**1. On the energy scale.** The model has spins $\sigma_i=1,\dots,q$ on a hypercubic lattice in $d\ge2$ dimensions, with energy $-J\sum_{\langle ij\rangle}\delta(\sigma_i,\sigma_j)$ and $J>0$. Put $K=J/k_BT$, $v=e^K-1$ and $f=N^{-1}\ln Z$ for $N$ sites. Since $J$ is the one energy in the problem, $K_c$ and the latent heat per site $L/J$ depend on $q$ and $d$ alone. Changing $J$ rescales $T_c$ and $L$ together and leaves the entropy jump
$$\frac{\Delta S}{k_B}=K_c\,\frac{L}{J}$$
unchanged. The notes below find how these numbers depend on $q$. Series are read term by term at large $q$, and on the square lattice the small parameter is $z=q^{-1/2}$.

**2. On "the disordered series starts from free spins".** Writing each bond factor as $1+v\,\delta$ and summing over spins gives
$$Z=\sum_A v^{|A|}q^{c(A)},$$
where $A$ is a set of occupied bonds and $c(A)$ its number of connected components, isolated sites included.

Take $v\sim q^{1/d}$, the scaling that note 4 confirms. A component with $n$ sites and $b$ bonds has weight $v^bq^{1-n}$ relative to isolated sites. Its power of $q$ is
$$\frac bd+1-n=1-\frac{s}{2d},\qquad s=2dn-2b,$$
where $s$ counts the unoccupied bond ends at its sites. Every lattice line that meets the component contributes at least two such ends. Three connected sites meet $3d-2$ lines, and adding sites cannot lower this count. Hence $s\ge 6d-4$ for $n\ge3$, and these components are of order $q^{-2+2/d}$ or smaller. A single bond has order $q^{-1+1/d}$. Therefore
$$f_{\rm dis}=\ln q+d\ln\!\left(1+\frac vq\right)+O(q^{-2+2/d}).$$

**3. On "the ordered series starts from one colour".** Let some sites deviate from the background colour. Divide a connected deviating set into $k$ domains, each a maximal connected set of equal colour. There are at most $q^k$ colourings. If $s_j$ is the number of boundary bonds of domain $j$ and $S$ that of the whole set against the background, the number of broken bonds is
$$B=\tfrac12\Big(\sum_j s_j+S\Big)\ge d(k+1),$$
because each boundary has at least $2d$ bonds. With $e^K\sim q^{1/d}$ the weight is at most of order $q^{k-B/d}\le q^{-1}$. Equality needs $S=2d$. Two or more connected sites meet at least $2d-1$ lines, so they have $S\ge4d-2>2d$. The term of order $q^{-1}$ thus comes from single deviating spins:
$$f_{\rm ord}=dK+(q-1)e^{-2dK}+o(q^{-1}).$$

**4. On "matching gives $e^{K_c}\sim q^{1/d}$".** The branch with the larger $f$ is stable, and the transition is at $f_{\rm ord}=f_{\rm dis}$. The leading terms give $dK_c=\ln q$. The first correction comes from single bonds on the disordered side:
$$dK_c=\ln q+d\,q^{-1+1/d}+O(q^{-1}),$$
$$e^{K_c}=q^{1/d}\left[1+q^{-1+1/d}+O(q^{-1})\right].$$
These hold at fixed $d\ge2$ as $q\to\infty$. For $d=2$ they read $e^{K_c}=\sqrt q+1+O(q^{-1/2})$, and note 6 shows that the remainder vanishes.

**5. On taking $d$ large as well.** The step $v\simeq q^{1/d}$ needs $\ln q\gg d$. In the opposite regime $q^{1/d}-1\simeq(\ln q)/d$, so the two forms of $v$ cross over near $d=\ln q$. At $q=$ 10 this is $d=$ 2.30.

Keep $\kappa=dK$ fixed and let $d\to\infty$ in the terms displayed in notes 2 and 3. Their matching condition becomes
$$\kappa+(q-1)e^{-2\kappa}=\ln q+\frac{\kappa}{q},$$
so that
$$\kappa_c=\ln q+\frac{\ln q-1}{q}+\dots$$

Mean-field theory provides a comparison. Let one colour have weight $[1+(q-1)m]/q$ and each other colour $(1-m)/q$. The free energy relative to $m=0$, in units of $k_BT$ per site, is
$$\phi=\frac{[1+(q-1)m]\ln[1+(q-1)m]+(q-1)(1-m)\ln(1-m)-\kappa(q-1)m^2}{q}.$$
For $q>2$, both $\phi=0$ and $\phi'=0$ hold at
$$m=\frac{q-2}{q-1},\qquad \kappa=\frac{q-1}{q-2}\ln(q-1).$$
Expanding this $\kappa$ in $1/q$, with $\ln q$ kept as a separate quantity, reproduces the two terms of $\kappa_c$ above. The matching of the two series and the mean-field coexistence condition therefore agree through order $1/q$.

**6. On "by duality".** From here on $d=2$. Let $\ell(A)$ be the number of independent cycles, so $c(A)=N-|A|+\ell(A)$. Draw a dual bond across every unoccupied bond and call this set $A^*$. On a planar graph $\ell(A)=c(A^*)-1$. With $E$ bonds this gives
$$Z(v)=q^{N-1}\left(\frac vq\right)^{E}Z^*\!\left(\frac qv\right).$$
For the square lattice $E=2N$ up to boundary terms, and the dual is again a square lattice. In the thermodynamic limit
$$f(v)=2\ln v-\ln q+f(q/v).$$
The map exchanges the ordered and disordered branches. At $v=\sqrt q$ it gives $f_{\rm ord}=f_{\rm dis}$, so the transition is at
$$e^{K_c}=1+\sqrt q,\qquad \frac{k_BT_c}{J}=\frac1{\ln(1+\sqrt q)}.$$

The derivative supplies a second relation. The mean number of occupied bonds per site is $n=v\,\partial_vf$, and duality gives $n_{\rm ord}+n_{\rm dis}=2$ at the transition. The energy per site is $e=-J\,\partial_Kf=-J(1+z)n$ there. Hence
$$\frac{e_{\rm ord}+e_{\rm dis}}{J}=-2(1+z).$$
One energy fixes the other, and with $L=e_{\rm dis}-e_{\rm ord}$ it fixes the latent heat.

**7. On the $4z^2$ in each energy.** At $v=1/z$ a component has order $z^{s/2-2}$. Order $z^2$ means $s=8$, which confines the component to a $1\times3$ or a $2\times2$ block of sites. The one cycle that fits is the unit square. All graphs weighted as if they had no cycles sum to $q^N(1+v/q)^{2N}$. The cycle's extra weight follows from a ring of four sites, for which
$$Z_4=(q+v)^4+(q-1)v^4.$$
There is one square per site, so
$$f_{\rm dis}=\ln q+2\ln\!\left(1+\frac vq\right)+(q-1)\left(\frac{v}{q+v}\right)^4+O(z^3).$$

Differentiate at fixed $q$ first, and set $v=1/z$ afterwards. Each omitted graph is a power of $v$ at fixed $q$, so $v\,\partial_v$ does not change its order in $z$. The result is
$$\frac{e_{\rm dis}}J=-2z-4z^2+O(z^3).$$
The ordered series of note 3 gives, independently,
$$\frac{e_{\rm ord}}J=-2+4(q-1)e^{-4K_c}+\dots=-2+4z^2+O(z^3).$$
The sum is $-2-2z$, as duality demands, and the difference is
$$\frac LJ=2-2z-8z^2+O(z^3).$$
In the disordered phase the $4z^2$ is a closed square of four bonds. In the ordered phase it is one deviating spin with four broken bonds. Duality maps one onto the other.

For the entropy jump, $K_c=\tfrac12\ln q+z+O(z^2)$ gives
$$\frac{\Delta S}{k_B}=\ln q-z(\ln q-2)+O(z^2\ln q).$$
The leading term is the full entropy of a free spin.

**8. On "in agreement with the Baxter formula".** For the square lattice and $q>4$, Baxter's result is
$$\frac LJ=2(1+z)\tanh\frac\Theta2\prod_{n=1}^{\infty}\tanh^2(n\Theta),\qquad 2\cosh\Theta=\sqrt q.$$
Put $x=e^{-\Theta}$, so that $z=x/(1+x^2)$. Gauss's product identity, valid for $|x|<1$, turns the product into a square:
$$\frac LJ=\frac{2(1-x^3)}{(1+x)(1+x^2)}\,\vartheta^2,\qquad \vartheta=1-2x^2+2x^8-2x^{18}+\dots$$
Inserting $x=z+z^3+\dots$ gives
$$\frac LJ=2-2z-8z^2+4z^3-4z^4+O(z^5),$$
whose first three terms are those of note 7.

**9. On the other end, $q\to4^+$.** Here $\Theta\to0$ and many terms of $\vartheta$ contribute. Poisson summation rewrites the same sum as
$$\vartheta=2\sqrt{\frac{\pi}{2\Theta}}\;e^{-\pi^2/8\Theta}\left(1+e^{-\pi^2/\Theta}+\dots\right).$$
Let $\epsilon=\sqrt{q-4}=2\sinh\Theta$. Then $1/\Theta=(2/\epsilon)(1+\epsilon^2/24+\dots)$, while the algebraic prefactor changes first at order $\epsilon^2$. This gives
$$\frac LJ=3\pi\,e^{-\pi^2/2\epsilon}\left[1-\frac{\pi^2\epsilon}{48}+O(\epsilon^2)\right].$$
The latent heat vanishes faster than any power of $q-4$. The linear correction comes entirely from the exponent.

**10. On how far the series in $z$ reaches.** The function $x=2z/(1+\sqrt{1-4z^2})$ is analytic for $|z|<\tfrac12$. It has $|x|<1$ there, because $|x|=1$ would require $|z|\ge\tfrac12$. So the series for $L$ converges for $|z|<\tfrac12$. It cannot converge in a larger disc: $L$ would then be analytic at $z=\tfrac12$, yet it vanishes there faster than any power without being identically zero. The radius is $\tfrac12$, which is $q=4$. At $q=$ 10 the ratio of $z$ to the radius is 0.632, whereas $x$, whose series has radius 1, equals 0.356.

**11. On where the regimes meet.** Four values of $q$ mark the changes.

- The second correction $8z^2$ equals the first, $2z$, at $q=$ 16. Below this value it is the larger one.
- The truncation $2-2z-8z^2$ reaches zero at $z=(\sqrt{17}-1)/8$, or $q=$ 6.56. It thus misplaces the end of the first-order line, which Baxter's formula puts at $q=4$.
- The exponent $\pi^2/2\epsilon$ equals 1 at $q=4+\pi^4/4=$ 28.4. Below this value the exponential in note 9 is smaller than $1/e$.
- The two forms of $\vartheta$ can each be cut after their first nontrivial part, giving $1-2x^2$ from note 8 and the single exponential from note 9. The leading relative errors are $2x^8/(1-2x^2)$ and $e^{-\pi^2/\Theta}$. They are equal at $\Theta=$ 1.17, or $q=$ 12.5.

**12. On $q=$ 10.** This $q$ lies below the first, third and fourth marks. The inputs are $z=$ 0.316, $\Theta=$ 1.03 and $K_c=$ 1.43, so $k_BT_c/J=$ 0.701. The table compares each form with Baxter's formula.

| Form | $L/J$ | Deviation in percent |
|---|---|---|
| Series through $z$ | 1.368 | 96 |
| Series through $z^2$ | 0.5675 | −18 |
| Series through $z^3$ | 0.6940 | −0.29 |
| Series through $z^4$ | 0.6540 | −6.0 |
| $3\pi e^{-\pi^2/2\epsilon}$ | 1.257 | 81 |
| The same with its linear correction | 0.6239 | −10 |
| $\vartheta\to1-2x^2$, prefactor kept | 0.6951 | −0.14 |
| $\vartheta\to$ single exponential, prefactor kept | 0.6960 | −0.014 |
| Baxter's formula | 0.6960 | 0 |

The series through $z^3$ is closer than the series through $z^4$, so adding one more term need not improve the value.

The two expansions cross below Baxter's curve, so neither follows it closely where they meet. The figure shows $L/J$ on the square lattice against $q$, from Baxter's formula, from the series through $z^2$ and from the $q\to4$ form with its linear correction. The series approaches Baxter's curve towards large $q$ but turns negative before $q=4$ is reached, while the other form follows the curve near $q=4$ and bends down at larger $q$.

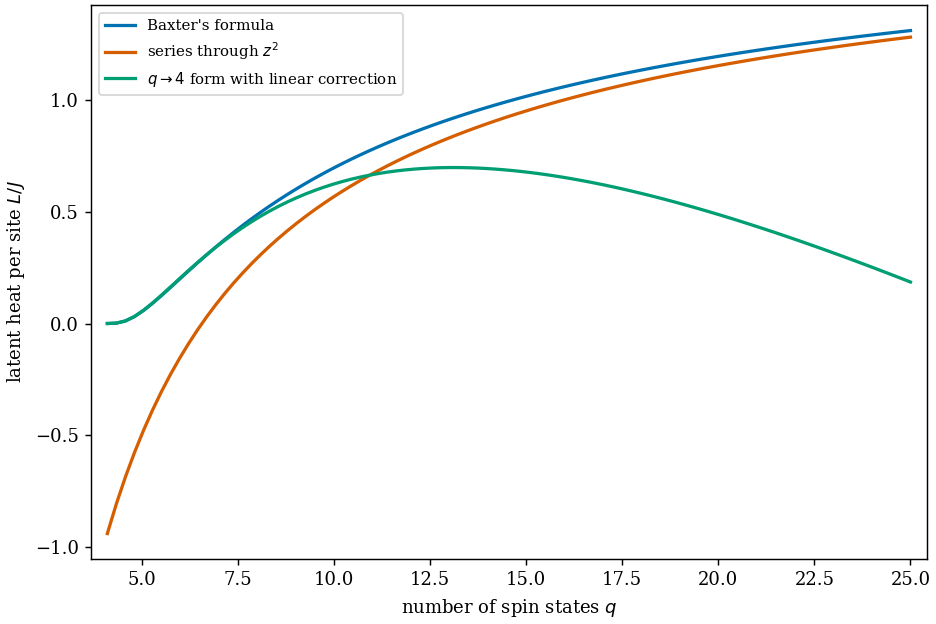

At second order, changing the variable to $x$ does not help: the polynomial $2-2x-8x^2$ gives 0.271, which is further off than its counterpart in $z$. What helps is to keep the factors: the rational prefactor stays whole, and $\vartheta$ is cut before it is squared. In closed form the large-$q$ resummation is
$$\frac LJ\simeq\frac{2(1-x^3)(1-2x^2)^2}{(1+x)(1+x^2)},\qquad x=\frac{\sqrt q-\sqrt{q-4}}2.$$
Its counterpart from the $q\to4$ side is
$$\frac LJ\simeq\frac{4\pi}{\Theta}(1+z)\tanh\frac\Theta2\;e^{-\pi^2/4\Theta}.$$
Both lie within one percent of Baxter's value at this $q$, and the second is the closer one, in line with the fourth mark of note 11.

**13. On the energies themselves.** The sum rule of note 6 turns the latent heat into two energies:
$$\frac{e_{\rm ord}}J=-(1+z)-\frac{L}{2J},\qquad \frac{e_{\rm dis}}J=-(1+z)+\frac{L}{2J}.$$
At $q=$ 10 they are −1.664 and −0.9682. The second-order series give −1.600 and −1.032. Their midpoint is correct, since the series satisfy the sum rule through this order with no remainder. The truncation error therefore sits entirely in the splitting, with equal and opposite shifts of the two energies. The entropy jump is $\Delta S/k_B=$ 0.993, compared with $\ln q=$ 2.30 for a free spin.